# Appendix: Hysteresis width versus sweep rate

## Premises and conventions

The gate voltage $V(t)$ is a triangular wave of period $T$ with centre $V_m$ and amplitude $V_0$. It runs from $V_m-V_0$ to $V_m+V_0$ and back at the constant rate $r=4V_0/T$ (a magnitude). Charge in traps shifts the threshold voltage by $s(t)$, so that $V_t=V_{t0}+s$. A positive $s$ is a higher threshold.

The traps enter through two premises. At a constant gate voltage the shift settles at $aV$, with a pure number $0<a<1$. It approaches this value with a single time constant $\tau$, which does not depend on voltage:

$$\frac{ds}{dt}=\frac{aV(t)-s}{\tau}.$$

The zero of $s$ is the settled shift at $V=0$. The following abbreviations are used throughout:

$$v=V-V_m,\qquad \sigma=s-aV_m,\qquad x=\frac{v}{V_0},\qquad u=\frac{T}{4\tau}=\frac{V_0}{r\tau}.$$

Thus $x$ runs between $-1$ and $1$, and $u$ is the quarter period in units of the time constant. A small $u$ means a fast sweep, a large $u$ a slow one. The hysteresis $H$ is the threshold voltage on the downward branch minus that on the upward branch, both taken at the same gate voltage. "Mid-sweep" means $V=V_m$, or $x=0$.

## Problem 1. The repeating state

Show that the shift tends to a state of period $T$ whatever its starting value, that this state is unique, and that $\sigma$ changes sign after half a period.

**Solution.** Since $V_m$ is constant, subtracting $aV_m$ from the shift gives

$$\frac{d\sigma}{dt}=\frac{av(t)-\sigma}{\tau}.$$

The centre of the sweep has dropped out. One solution is the average of the past drive, weighted by an exponential memory:

$$\sigma(t)=\frac{a}{\tau}\int_0^\infty v(t-t')\,e^{-t'/\tau}\,dt'.$$

To verify it, write the integral as $(a/\tau)\int_{-\infty}^{t}v(t'')e^{-(t-t'')/\tau}dt''$. Differentiating the upper limit gives $av(t)/\tau$, and differentiating the exponential gives $-\sigma/\tau$. Because $v$ has period $T$, so has this solution.

The difference $\delta$ between any two solutions obeys $d\delta/dt=-\delta/\tau$, hence $\delta(t)=\delta(0)e^{-t/\tau}$. Every solution therefore tends to the periodic one. Over one full period the remaining deviation shrinks by the factor $e^{-T/\tau}=e^{-4u}$. Two periodic solutions would have a difference that is both periodic and decaying, which forces it to vanish. The periodic state is unique.

The triangular wave obeys $v(t+T/2)=-v(t)$. Inserting this in the memory integral gives

$$\sigma(t+T/2)=-\sigma(t).$$

## Problem 2. The shift along both branches

Find $\sigma$ in the repeating state as a function of the position $x$ on the upward and on the downward branch.

**Solution.** Let the upward branch begin at $t=0$, so that $v=-V_0+rt$ for $0\le t\le T/2$. A drive that rises linearly suggests a linear response with a constant lag. Substitution confirms that

$$\sigma=a(v-r\tau)+Ce^{-t/\tau}$$

solves the equation: the left side is $ar-(C/\tau)e^{-t/\tau}$, and so is $(av-\sigma)/\tau$.

The constant $C$ follows from $\sigma(T/2)=-\sigma(0)$. With $T/2=2u\tau$,

$$a(V_0-r\tau)+Ce^{-2u}=a(V_0+r\tau)-C
\quad\Rightarrow\quad
C=\frac{2ar\tau}{1+e^{-2u}}=\frac{ar\tau\,e^{u}}{\cosh u}.$$

The position $x$ is reached at $t=(1+x)T/4$, where $e^{-t/\tau}=e^{-u(1+x)}$. With $r\tau=V_0/u$ the upward branch becomes

$$\sigma_\uparrow(x)=aV_0\left[x-\frac1u\left(1-\frac{e^{-ux}}{\cosh u}\right)\right].$$

Half a period after the upward sweep passes $-x$, the downward sweep passes $x$. The sign rule of Problem 1 then gives $\sigma_\downarrow(x)=-\sigma_\uparrow(-x)$, or

$$\sigma_\downarrow(x)=aV_0\left[x+\frac1u\left(1-\frac{e^{ux}}{\cosh u}\right)\right].$$

The two branches meet at the turning points. At $x=1$, for example, their difference is proportional to $2-(e^{u}+e^{-u})/\cosh u=0$.

## Problem 3. The hysteresis at a fixed gate voltage

Derive $H$ at any position $x$, and from it the mid-sweep value. Where on the sweep is the hysteresis largest?

**Solution.** The constant $V_{t0}+aV_m$ and the term $aV_0x$ are common to both branches and cancel in the difference. What is left is

$$H(x)=\sigma_\downarrow-\sigma_\uparrow=\frac{2aV_0}{u}\left(1-\frac{\cosh ux}{\cosh u}\right).$$

At $x=0$ this becomes

$$\boxed{H_0=2aV_0\,\frac{1-\operatorname{sech}u}{u},\qquad u=\frac{T}{4\tau}.}$$

Since $\cosh ux$ grows with $|x|$, the hysteresis at a given $u$ is largest at mid-sweep and falls steadily to zero at both turning points. It is positive everywhere between them: for $a>0$ the threshold is higher on the way down than on the way up.

The centre $V_m$ does not appear in $H_0$. An asymmetric sweep has the same mid-sweep hysteresis as a symmetric one of equal amplitude and period, provided that the reading is taken at its own centre.

## Problem 4. Fast and slow sweeps

Express $H_0$ through the sweep rate at fixed amplitude. Find both limits, and show that each limiting law is an upper bound.

**Solution.** With $u=V_0/(r\tau)$,

$$H_0(r)=2ar\tau\left[1-\operatorname{sech}\frac{V_0}{r\tau}\right].$$

*Slow sweep.* For $r\to0$ the hyperbolic secant tends to zero and

$$H_0\to2ar\tau.$$

The shift follows the settled value with a lag $r\tau$ in gate voltage. The lag has opposite signs on the two branches, which explains the factor 2. The width is proportional to the rate and independent of the amplitude.

*Fast sweep.* For $u\to0$ the expansion $\operatorname{sech}u=1-u^2/2+\dots$ gives

$$H_0\to aV_0u=\frac{aV_0^2}{r\tau}.$$

The traps have too little time to respond, and the width falls as the inverse of the rate.

*Bounds.* Since $0<\operatorname{sech}u<1$, the first law gives $H_0<2ar\tau$. For the second, write

$$1-\operatorname{sech}u=\int_0^u\operatorname{sech}w\,\tanh w\,dw<\int_0^u w\,dw=\frac{u^2}{2},$$

where $\operatorname{sech}w<1$ and $\tanh w<w$ for $w>0$ were used. Hence $H_0<aV_0u$. The curve $H_0(r)$ lies below a rising and a falling law and vanishes at both ends. The two laws cross where $2/u=u$, that is, at $u=\sqrt2$ or $r=V_0/(\sqrt2\,\tau)$.

## Problem 5. The sweep rate of greatest hysteresis

Show that $H_0$ has a single maximum as a function of $u$, and find its position and height.

**Solution.** Let $f(u)=(1-\operatorname{sech}u)/u$. Its derivative is

$$f'(u)=\frac{u\operatorname{sech}u\tanh u-1+\operatorname{sech}u}{u^2}.$$

The half-angle relation $\cosh u-1=\sinh u\tanh(u/2)$ turns this into

$$f'(u)=-\frac{\operatorname{sech}u\tanh u}{u^2}\,D(u),\qquad D(u)=\cosh u\tanh\frac u2-u.$$

The same relation allows $D$ to be written as $\sinh u-\tanh(u/2)-u$. Then $D(0)=0$ and $D'(0)=1-\tfrac12-1=-\tfrac12$, while

$$D''(u)=\sinh u+\tfrac12\tanh\frac u2\,\operatorname{sech}^2\frac u2>0\qquad(u>0).$$

So $D$ starts downward from zero, is convex, and grows without bound. It has one positive zero $u_*$. Before it $f$ rises, after it $f$ falls, and $f$ has its single maximum there. The condition to solve is

$$\cosh u_*\tanh\frac{u_*}{2}=u_*.$$

Its solution is $u_*$ = 1.506, which corresponds to a period of 6.02 $\tau$ and to a sweep rate of 0.664 $V_0/\tau$.

Setting the numerator of $f'$ to zero gives $1-\operatorname{sech}u_*=u_*\operatorname{sech}u_*\tanh u_*$, and the height follows as

$$H_{\max}=2aV_0\operatorname{sech}u_*\tanh u_*.$$

This is 0.767 $aV_0$. The position of the maximum determines the time constant through $\tau=V_0/(u_*r_*)$, where $r_*$ is the rate at the peak. The height then determines $a$.

The mid-sweep hysteresis rises along the slow-sweep law, passes through its single maximum at $r$ = 0.664 $V_0/\tau$ and falls along the fast-sweep law, staying below both. The figure shows $H_0$ in units of $aV_0$ against the sweep rate in units of $V_0/\tau$, with $a$, $V_0$ and $\tau$ held fixed, together with the two limiting laws of Problem 4.

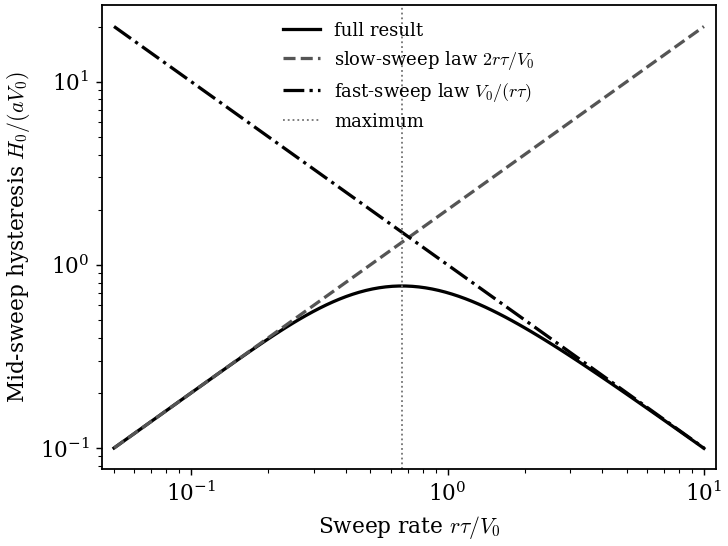

## Problem 6. The same result from harmonics

Rederive $H_0$ as a sum over the harmonics of the triangular wave. Which maximum does the fundamental alone predict?

**Solution.** With $\omega=2\pi/T$ and time counted from the lower turning point, the wave is even in $t$. Its Fourier series contains odd harmonics:

$$v(t)=-\frac{8V_0}{\pi^2}\sum_{n\ \text{odd}}\frac{\cos n\omega t}{n^2}.$$

The relaxation equation is linear. A drive $\cos n\omega t$ produces the steady response

$$a\,\frac{\cos n\omega t+n\omega\tau\sin n\omega t}{1+n^2\omega^2\tau^2}.$$

Mid-sweep on the upward branch is at $t=T/4$, or $n\omega t=n\pi/2$. There every cosine vanishes, and with $n=2k+1$ every sine equals $(-1)^k$. What remains is the part of the response that is out of phase with the drive. The hysteresis is $-2\sigma_\uparrow(0)$, and with $\omega\tau=\pi/(2u)$,

$$H_0=\frac{32aV_0u}{\pi}\sum_{k=0}^{\infty}\frac{(-1)^k}{n\,(n^2\pi^2+4u^2)},\qquad n=2k+1.$$

This series has the sum $2aV_0(1-\operatorname{sech}u)/u$, in agreement with Problem 3.

The term $k=0$ can be written as

$$H_0^{(1)}=\frac{16aV_0}{\pi^2}\,\frac{\omega\tau}{1+\omega^2\tau^2}.$$

It is largest at $\omega\tau=1$, which means $T=2\pi\tau$, with the height $8aV_0/\pi^2$, or 0.811 $aV_0$. The full sum peaks at a shorter period and at a lower height. The higher harmonics thus move the peak toward faster sweeps and reduce it.

## Problem 7. The width read at constant current

Often two gate voltages at equal drain current are compared, instead of two thresholds at equal gate voltage. Let the current depend on $V$ and $s$ through $V-s$ alone, rising with it. Find the equations for the two crossings and show that their separation $W$ equals $H$ to first order in $a$.

**Solution.** A chosen current fixes a value $V-s=V_c$. In scaled form the condition on either branch is

$$x-\frac{\sigma(x)}{V_0}=c,\qquad c=\frac{V_c-(1-a)V_m}{V_0}.$$

Inserting the branches of Problem 2 gives

$$(1-a)x_\uparrow+\frac au\left(1-\frac{e^{-ux_\uparrow}}{\cosh u}\right)=c,$$

$$(1-a)x_\downarrow-\frac au\left(1-\frac{e^{ux_\downarrow}}{\cosh u}\right)=c.$$

The derivatives of the left sides are $(1-a)+ae^{\mp ux}/\cosh u$, which are positive. At $x=\pm1$ both left sides equal $\pm[(1-a)+(a/u)\tanh u]$. Each branch therefore has one crossing whenever $|c|$ is smaller than this bracket, and the width is $W=V_0(x_\downarrow-x_\uparrow)$.

For small $a$, set $x=c+a\xi$ and keep terms of first order at fixed $c$ and $u$:

$$\xi_\uparrow=c-\frac1u\left(1-\frac{e^{-uc}}{\cosh u}\right),\qquad
\xi_\downarrow=c+\frac1u\left(1-\frac{e^{uc}}{\cosh u}\right).$$

Subtracting them gives

$$W=\frac{2aV_0}{u}\left(1-\frac{\cosh uc}{\cosh u}\right)+O(a^2)=H(c)+O(a^2).$$

The two definitions of the width agree to first order, with $c$ taking the place of the reading position $x$.

## Problem 8. Subthreshold sweep of a 4H-SiC MOSFET

The gate of an n-channel 4H-SiC MOSFET is swept between −10 V and 20 V and back, repeatedly. The device is represented by a model with these assumed parameters: $a$ = 0.02, $\tau$ = 2 s, $V_{t0}$ = 3 V, and a subthreshold swing $S$ = 0.25 V per decade. For $V<V_t$ its current follows $I\propto10^{(V-V_t)/S}$. The subthreshold current is read at $V$ = 2 V.

(a) At which sweep rate is the mid-sweep hysteresis largest, and how large is it?
(b) How does the hysteresis change with the sweep rate, at mid-sweep and at the reading voltage?
(c) At the rate found in (a), by what factor do the two subthreshold currents differ?
(d) What width is read at constant current?

**Solution.** (a) The centre of the sweep is $V_m$ = 5.00 V and the amplitude is $V_0$ = 15.0 V. From Problem 5 the period of greatest hysteresis is $4u_*\tau$ = 12.0 s, and the rate is $V_0/(u_*\tau)$ = 4.98 V/s. The mid-sweep hysteresis at this rate is 230 mV. After one full cycle the influence of the starting state has shrunk to the fraction $e^{-4u_*}$ = 0.0024 of its initial value.

(b) The reading voltage lies below the centre, at $x$ = −0.200. The formulas of Problem 3 give the following values.

| Sweep rate (V/s) | $u$ | $H$ at mid-sweep (mV) | $H$ at reading voltage (mV) |
|---|---|---|---|
| 0.1 | 75.0 | 8.00 | 8.00 |
| 1 | 7.50 | 79.9 | 79.8 |
| 4.98 | 1.51 | 230 | 222 |
| 20 | 0.375 | 106 | 102 |
| 200 | 0.0375 | 11.2 | 10.8 |

Along the rows the hysteresis first rises and then falls. At mid-sweep it follows $2ar\tau$ in the two slowest rows and $aV_0^2/(r\tau)$ in the fastest row. By Problem 3 the value at the reading voltage is below the mid-sweep value at every rate. In the first row the difference is too small to appear in the printed figures; in the other rows it is visible.

(c) At the rate of part (a), Problem 2 gives the shifts at the reading voltage as $s_\uparrow$ = −45.4 mV and $s_\downarrow$ = 177 mV. The corresponding thresholds are 2.95 V and 3.18 V. Both exceed the reading voltage, so the subthreshold law applies on both branches. The upward sweep has the lower threshold and the larger current:

$$\frac{I_\uparrow}{I_\downarrow}=10^{(s_\downarrow-s_\uparrow)/S}=10^{H/S}.$$

The hysteresis of 222 mV thus becomes a current ratio of 7.75.

(d) Choose the current that the device would carry at the reading voltage if the shift were zero. Then $V_c$ = 2 V and $c$ = −0.193. This $V_c$ is below $V_{t0}$, so both crossings lie in the subthreshold range. The two equations of Problem 7 place them at 1.954 V on the upward branch and 2.179 V on the downward branch. Their separation is $W$ = 225 mV. The first-order formula gives $H(c)$ = 223 mV, and the full width is larger by 1.0 %.

For this model the greatest mid-sweep hysteresis is therefore 230 mV, reached at 4.98 V/s, and both slower and faster sweeps reduce it.